Dear colleague,

Three nitride recipes share your PECVD chamber, and each recipe estimates its deposition rate from its own readings alone. The problem below puts a number on what this separation costs.

## Problem

Between two cleans the chamber makes 40 runs in the repeating order A, B, A, C. In run $k$ with recipe $i$ the true deposition rate is

$$s_k=r_i+b_k,\qquad b_{k+1}=b_k+w_k .$$

The constant $r_i$ belongs to the recipe, and the drifting state $b_k$ belongs to the chamber. After each run, metrology returns $y_k=s_k+v_k$ before the next run starts. The steps $w_k$ and errors $v_k$ are independent Gaussians of mean zero, with variances $Q$ and $R$.

The model's parameters are assumed:

- drift step: $\sqrt Q=$ 0.01 nm/s per run
- reading error: $\sqrt R=$ 0.04 nm/s
- standard deviation of each estimator's Gaussian rate forecast just before its first run after the clean: 0.1 nm/s

This initial forecast error is independent of the later steps and reading errors. Every deposition lasts $t=$ 20 s, at a constant rate within the run.

Find, for each recipe, the steady variance of the best rate forecast made just before a run. Compare it with a pooled estimator that knows all three $r_i$ and uses every reading. Convert the results to thickness.

## Solution

**One reading.** Follow a recipe that runs once every $n$ runs. Just before its run, let its rate have forecast $\hat s$ and variance $P$. By Bayes' theorem, the probability density of $s$ after the reading $y$ is proportional to

$$\exp\left[-\frac{(s-\hat s)^2}{2P}-\frac{(y-s)^2}{2R}\right].$$

Completing the square gives a Gaussian with

$$\text{mean}=\hat s+\frac{P}{P+R}(y-\hat s),\qquad \text{variance}=\frac{PR}{P+R}.$$

The conditional mean minimises the mean square error, so this is the best use of the recipe's own data.

**The wait.** Before the recipe returns, the chamber takes $n$ independent steps. They leave the forecast unchanged and add $nQ$ to its variance. The next forecast variance is therefore

$$G(P)=\frac{PR}{P+R}+nQ .$$

**Steady state.** Setting $G(P)=P$ and multiplying by $P+R$ gives

$$P^2-nQP-nQR=0 .$$

The product of the roots is $-nQR<0$, so one root is positive:

$$\boxed{P_n=\frac{nQ+\sqrt{n^2Q^2+4nQR}}{2}}$$

The recursion approaches this root from any starting variance $a\ge 0$, because

$$G(a)-P_n=\frac{R^2}{(a+R)(P_n+R)}\,(a-P_n),$$

and the factor before $(a-P_n)$ lies between 0 and $R/(P_n+R)<1$.

**Numbers.** The variances are $Q=$ 1.00 × 10⁻⁴ nm²/s² and $R=$ 0.00160 nm²/s². Recipe A has $n=2$; B and C have $n=4$. The pooled estimator subtracts the known $r_i$ from each reading and learns about $b_k$ in every run, so it has $n=1$.

For B and C, $nQ=$ 4.00 × 10⁻⁴ nm²/s², and the square root is 0.00165 nm²/s². Half their sum is $P_4=$ 0.00102 nm²/s². The other rows follow in the same way. A rate error $s-\hat s$ produces a thickness error $t(s-\hat s)$, whose standard deviation is $t\sqrt{P_n}$.

| Estimator | $n$ | $P_n$ (nm²/s²) | $\sqrt{P_n}$ (nm/s) | $P_n/P_1$ | $t\sqrt{P_n}$ (nm) |
|---|---|---|---|---|---|
| Pooled | 1 | 4.53 × 10⁻⁴ | 0.0213 | 1 | 0.426 |
| A alone | 2 | 6.74 × 10⁻⁴ | 0.0260 | 1.49 | 0.519 |
| B or C alone | 4 | 0.00102 | 0.0320 | 2.26 | 0.640 |

**Is the interval between cleans long enough?** B and C each have 9 readings before their last run. Iterating $G$ from the assumed initial variance then gives a forecast variance above $P_4$ by a fraction 1.8 × 10⁻⁴. The corresponding fractions for A and the pooled estimator, at their last runs, are smaller.

**How the penalty grows.** Two rearrangements bound it:

$$\frac{P_n}{\sqrt n}=\frac{\sqrt n\,Q+\sqrt{nQ^2+4QR}}{2},\qquad
\frac{P_n}{n}=\frac{Q+\sqrt{Q^2+4QR/n}}{2}.$$

The first increases with $n$ and the second decreases. Hence, for $n>1$,

$$\sqrt n<\frac{P_n}{P_1}<n .$$

For slow drift, $nQ/R\to0$, the variance approaches $\sqrt{nQR}$ and grows as $\sqrt n$. For fast drift, $nQ/R\to\infty$, it approaches $nQ$ in ratio and grows as $n$.

How does the cost of keeping the data separate depend on how fast the chamber drifts? The plot shows $P_n/P_1$ against the drift step $\sqrt Q$, with the reading error held at $\sqrt R=$ 0.04 nm/s. Each curve climbs from near $\sqrt n$ to near $n$, and at the assumed step of 0.01 nm/s per run both still lie closer to the lower bound.

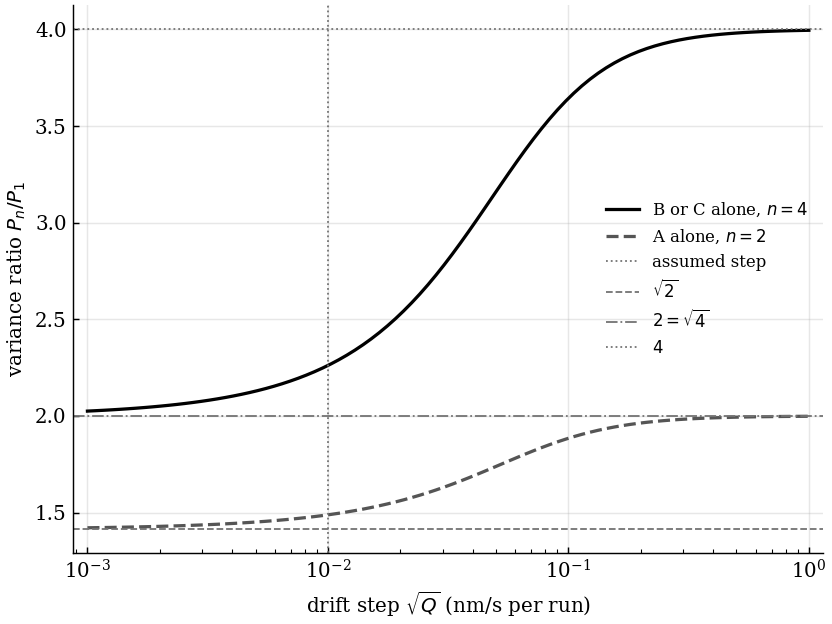

For B and C the lower bound is 2: under these premises, keeping their data separate more than doubles the steady forecast variance relative to pooling. In thickness, the standard deviation rises from 0.426 nm to 0.640 nm.